Dear colleague,

Here is a worked problem on the mean time that an oxide defect needs to capture a hole when the capture passes through a metastable state. The defect is a three-state model of a hydroxyl E′ centre in a SiO₂ gate oxide. Its parameters are assumed round values, so the numbers you find below are those of the model and are not claimed for the real centre.

## The problem

The defect has a neutral state 1, a positively charged metastable state 2′ and a positively charged relaxed state 2. It takes a hole from the channel at rate $a$, gives it back from 2′ at rate $b$, and relaxes from 2′ to 2 at rate $c$:

$$1\ \underset{b}{\overset{a}{\rightleftharpoons}}\ 2'\ \overset{c}{\longrightarrow}\ 2 .$$

The field is switched on at $t=0$ with the defect in state 1. The capture time is the time of first arrival in state 2, and $\tau_c$ denotes its mean. Your clock stops at that arrival, so later emission from state 2 does not enter. Take the following premises.

1. The jumps form a Markov process whose rates are constant in time at fixed field and temperature. There is no other route from 1 to 2.
2. The oxide field $F$ is uniform and counts as positive when it drives holes from the channel towards the gate. The channel is a hole reservoir with a single energy level, fixed relative to the potential at the interface. For a defect at distance $x$ from the interface, the minimum of 2′ lies above that of 1 (with the hole in the reservoir) by $\Delta E=\Delta E_0-qxF$, where $q$ is the positive elementary charge.
3. Along a dimensionless configuration coordinate $u$, states 1 and 2′ have the energies $V_1=\lambda u^2$ and $V_{2'}=\lambda(u-1)^2+\Delta E$, with reorganisation energy $\lambda$. Charge transfer is classical: each of its two rates is the same prefactor $\nu$ times the Boltzmann factor for the climb from the initial minimum to the crossing of the parabolas.
4. The relaxation moves no charge along the field. Its rate is $c=\nu_c\exp(-E_c/k_BT)$, with a barrier $E_c$ that does not depend on $F$.
5. The parameters $x$, $\Delta E_0$, $\lambda$, $\nu$, $\nu_c$ and $E_c$ are independent of field and temperature. Fields from 2 to 8 MV/cm are considered.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Oxide field | $F$ | 4 MV/cm | given |
| Temperature | $T$ | 400 K | given |
| Distance from the interface | $x$ | 1 nm | assumed |
| Energy offset at zero field | $\Delta E_0$ | 0.45 eV | assumed |
| Reorganisation energy | $\lambda$ | 2 eV | assumed |
| Charge-transfer prefactor | $\nu$ | 10¹⁰ s⁻¹ | assumed |
| Relaxation barrier | $E_c$ | 0.75 eV | assumed |
| Relaxation prefactor | $\nu_c$ | 10¹³ s⁻¹ | assumed |

Your tasks are these.

**(a)** Find the three rates at 4 MV/cm.

**(b)** Derive the mean capture time and evaluate it.

**(c)** Find the distribution of capture times, and the number of captures you must record to bring the relative standard error of their mean below 0.1.

**(d)** Find the condition under which $\tau_c$ saturates, and the field at which it exceeds its limiting value by the fraction $\delta$ = 0.05.

**(e)** Find the depth and the activation energy that you would read from the slopes of $\ln\tau_c$ against field and inverse temperature.

## Solution

### (a) The rates

Setting $V_1=V_{2'}$ gives $0=\lambda(1-2u)+\Delta E$, so the parabolas cross at

$$u^*=\frac{\lambda+\Delta E}{2\lambda}.$$

The climb from the minimum of state 1 is $E_a=\lambda u^{*2}$, and that from the minimum of 2′ is $E_b=E_a-\Delta E$. Hence

$$E_a=\frac{(\lambda+\Delta E)^2}{4\lambda},\qquad E_b=\frac{(\lambda-\Delta E)^2}{4\lambda},\tag{1}$$

and the rates are

$$a=\nu e^{-E_a/k_BT},\qquad b=\nu e^{-E_b/k_BT},\qquad \frac{b}{a}=e^{\Delta E/k_BT}.\tag{2}$$

The last relation is detailed balance between states 1 and 2′.

At 400 K the thermal energy is $k_BT$ = 34.47 meV. The field lowers state 2′ by $qxF$ = $q$ × 1 nm × 4 MV/cm = 0.400 eV, which leaves $\Delta E$ = 0.0500 eV. The crossing is then at $u^*$ = 0.5125, and Eq. (1) gives $E_a$ = 0.5253 eV and $E_b$ = 0.4753 eV. The rates follow:

- $a$ = 10¹⁰ s⁻¹ × exp(−15.24) = 2410 s⁻¹,
- $b$ = 10¹⁰ s⁻¹ × exp(−13.79) = 1.03 × 10⁴ s⁻¹,
- $c$ = 10¹³ s⁻¹ × exp(−21.76) = 3550 s⁻¹.

Since $b>c$, a defect in state 2′ is more likely to return its hole than to relax.

### (b) The mean capture time

Let $\tau'$ be the mean time to reach state 2 from state 2′. A defect in state 1 waits for a mean time $1/a$ and then enters 2′, so

$$\tau_c=\frac1a+\tau'.$$

In 2′ two exits compete. The stay lasts $1/(b+c)$ on average and ends in state 2 with probability $P=c/(b+c)$, or in state 1 with probability $b/(b+c)$. By the Markov premise a defect that has returned to state 1 starts afresh and needs a further mean time $\tau_c$. Therefore

$$\tau'=\frac{1}{b+c}+\frac{b}{b+c}\,\tau_c .$$

Insert this into the first equation and collect the terms in $\tau_c$:

$$\frac{c}{b+c}\,\tau_c=\frac1a+\frac1{b+c}.$$

Multiplication by $(b+c)/c$ gives the result,

$$\boxed{\ \tau_c=\frac{a+b+c}{ac}=\frac1a+\frac{b}{ac}+\frac1c\ }\tag{3}$$

It rests on premise 1 and holds for any positive rates, whatever their ratios. A rate divided by the product of two rates has the unit of time, as required.

You can identify the three terms by counting visits. The defect succeeds on its $n$th visit to 2′ with probability $P(1-P)^{n-1}$, so the mean number of visits is $\bar n=1/P=(b+c)/c$. The length of a stay is independent of the exit taken. The mean total time in state 1 is thus $\bar n/a=1/a+b/(ac)$: the first wait for a hole, plus the waits that follow the returns. The mean total time in 2′ is $\bar n/(b+c)=1/c$, whatever the values of $a$ and $b$.

With the rates of part (a), $P$ = 0.257 and $\bar n$ = 3.89. The three terms of Eq. (3), in order, give

$\tau_c$ = 0.416 ms + 1.201 ms + 0.282 ms = **1.90 ms**.

The largest term is the waiting caused by returns. If you stopped the clock at the first change of charge instead of at the arrival in state 2, you would obtain the mean $1/a$, which is shorter than $\tau_c$ by a factor of 4.57.

### (c) The distribution of capture times

Let $p_1$ and $p_{2'}$ be the probabilities that the defect is in state 1 or 2′ and has not yet reached 2. They obey

$$\dot p_1=-a\,p_1+b\,p_{2'},\qquad \dot p_{2'}=a\,p_1-(b+c)\,p_{2'},$$

with $p_1(0)=1$ and $p_{2'}(0)=0$. Write $K=a+b+c$. A solution proportional to $e^{-kt}$ requires $(a-k)(b+c-k)-ab=0$, that is $k^2-Kk+ac=0$, with the roots

$$k_\pm=\tfrac12\left(K\pm\sqrt{K^2-4ac}\right).\tag{4}$$

The discriminant equals $(a-c)^2+b^2+2b(a+c)$ and is positive. The roots are therefore real and distinct, and both are positive because $k_++k_-=K$ and $k_+k_-=ac$.

The initial conditions $p_{2'}(0)=0$ and $\dot p_{2'}(0)=a$ fix $p_{2'}=a\,(e^{-k_-t}-e^{-k_+t})/(k_+-k_-)$. The probability density of the capture time is the flux into state 2:

$$f(t)=c\,p_{2'}(t)=\frac{k_+k_-}{k_+-k_-}\left(e^{-k_-t}-e^{-k_+t}\right).\tag{5}$$

This density vanishes at $t=0$, so it is not a single exponential. It is the convolution of two exponential densities with rates $k_+$ and $k_-$, whose means and variances add. The mean is $1/k_++1/k_-=K/(ac)$, which reproduces Eq. (3), and the variance is

$$\sigma^2=\frac1{k_+^2}+\frac1{k_-^2}=\tau_c^2-\frac{2}{ac}.\tag{6}$$

In our case $K$ = 1.62 × 10⁴ s⁻¹, and the two time constants are $1/k_-$ = 1.83 ms and $1/k_+$ = 0.0638 ms. The standard deviation is $\sigma$ = 1.84 ms, or 0.967 times the mean.

The average of $N$ independent capture times, each started from state 1, has the relative standard error $\sigma/(\tau_c\sqrt N)$. To bring it below 0.1 you need at least **94 captures**.

### (d) Saturation with field

Multiply Eq. (3) by $c$:

$$c\,\tau_c=1+\frac{b+c}{a}.\tag{7}$$

The mean capture time thus exceeds $1/c$ by the fraction $(b+c)/a$, and it approaches $1/c$ when $a\gg b+c$. Premise 4 makes this limit independent of field. Its value is $1/c$ = 0.282 ms, and at 4 MV/cm the capture time is 6.74 times as long.

To find the direction of approach, differentiate Eq. (1) using $d\Delta E/dF=-qx$:

$$\frac{dE_a}{dF}=-qx\,u^*,\qquad \frac{dE_b}{dF}=qx\,(1-u^*).\tag{8}$$

Over our range of fields $|\Delta E|<\lambda$, so $0<u^*<1$. Raising the field then increases $a$ and decreases $b$, and by Eq. (7) $\tau_c$ falls monotonically. Equations (1) to (3) give these values:

| $F$ (MV/cm) | $\Delta E$ (eV) | $a$ (s⁻¹) | $b$ (s⁻¹) | $\tau_c$ (ms) | $c\,\tau_c$ |
|---|---|---|---|---|---|
| 2 | 0.25 | 106 | 1.50 × 10⁵ | 407 | 1450 |
| 4 | 0.05 | 2410 | 1.03 × 10⁴ | 1.90 | 6.74 |
| 6 | -0.15 | 4.07 × 10⁴ | 525 | 0.310 | 1.10 |
| 8 | -0.35 | 5.16 × 10⁵ | 20.1 | 0.284 | 1.007 |

For saturation it is not enough that $a$ overtakes $c$. The two are equal when $\Delta E=\sqrt{4\lambda k_BT\ln(\nu/c)}-\lambda$, which occurs at 4.26 MV/cm. There Eq. (7) gives $c\,\tau_c=2+e^{\Delta E/k_BT}$ = 3.99, because the return rate still exceeds both.

The field you were asked for solves $(b+c)/a=\delta$, or, with Eq. (2),

$$e^{\Delta E/k_BT}+\frac{c}{\nu}\,e^{E_a/k_BT}=\delta .\tag{9}$$

The left side falls monotonically with field and passes through $\delta$ within our range, so the root there is unique. Numerical solution gives **6.47 MV/cm**. From this field up to 8 MV/cm, $\tau_c$ lies between $1/c$ and $(1+\delta)/c$.

The field $F$ runs from 2 to 8 MV/cm in the figure, which shows $\tau_c$ and the three terms of Eq. (3) at 400 K for the defect at $x$ = 1 nm, with a vertical line at the root of Eq. (9). Below 4.5 MV/cm, where $\Delta E$ changes sign, the waiting caused by returns, $b/(ac)$, is the largest term and $\tau_c$ falls steeply; above that field the largest term is $1/c$, on which $\tau_c$ levels off. With these parameters the first wait for a hole, $1/a$, is never the largest of the three.

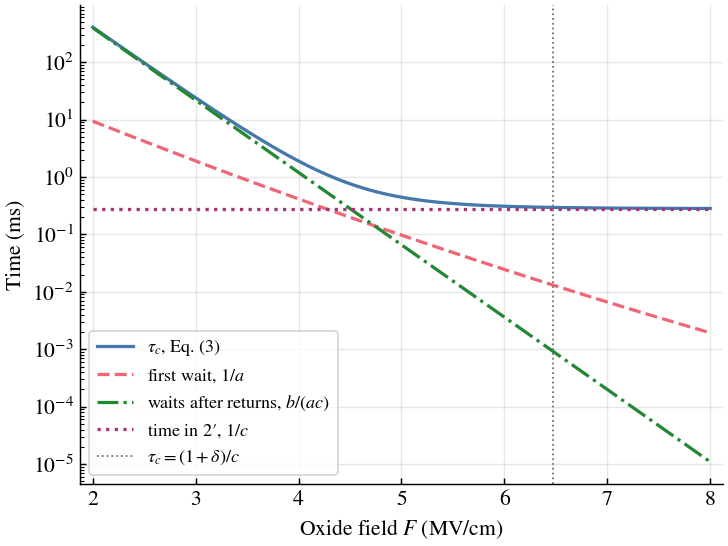

### (e) What the slopes tell you

The three terms of Eq. (3) make up the fractions $c/K$, $b/K$ and $a/K$ of $\tau_c$, in that order. At 4 MV/cm these are 0.219, 0.633 and 0.148. A logarithmic derivative of $\tau_c$ is the average of the logarithmic derivatives of its terms, taken with these weights.

Consider the field first. By Eq. (8), the logarithm of $1/a$ has the slope $-qxu^*/k_BT$. The second term equals $e^{\Delta E/k_BT}/c$, so its logarithm has the slope $-qx/k_BT$. The third term is constant. Define the apparent depth $x_{\rm app}$ as the one you would obtain by matching the local slope to $\tau_c\propto\exp(-qx_{\rm app}F/k_BT)$. Then

$$x_{\rm app}=-\frac{k_BT}{q}\,\frac{\partial\ln\tau_c}{\partial F}=x\,\frac{c\,u^*+b}{K}.\tag{10}$$

Since $u^*<1$, the apparent depth is smaller than the true depth throughout our range. At 4 MV/cm the slope is $-\partial\ln\tau_c/\partial F$ = 2.16 cm/MV, which corresponds to $x_{\rm app}$ = **0.745 nm** for a defect placed at 1 nm. The same defect gives 0.989 nm at 2 MV/cm and 0.0029 nm at 8 MV/cm.

Now consider the temperature. By premise 5 the three terms have the activation energies $E_a$, $\Delta E+E_c$ and $E_c$. The weights sum to one, so their average is

$$E_{\rm app}=\frac{\partial\ln\tau_c}{\partial(1/k_BT)}=E_c+\frac bK\,\Delta E+\frac cK\,(E_a-E_c).\tag{11}$$

At 4 MV/cm this is

$E_{\rm app}$ = 0.750 eV + 0.032 eV − 0.049 eV = **0.732 eV**.

The two corrections have opposite signs and partly cancel, so an activation energy close to $E_c$ does not by itself show that the capture time has saturated. At 2 MV/cm, where $b$ is the largest rate, $E_{\rm app}$ = 0.991 eV, to be compared with $\Delta E+E_c$ = 1 eV. At 8 MV/cm, where $a$ carries the weight $a/K$ = 0.993, it is 0.747 eV. In the limit $a\gg b+c$, Eqs. (7), (10) and (11) give $\tau_c\to1/c$, $x_{\rm app}\to0$ and $E_{\rm app}\to E_c$ together, so on the plateau your capture times determine the rate and the barrier of the relaxation $2'\to2$.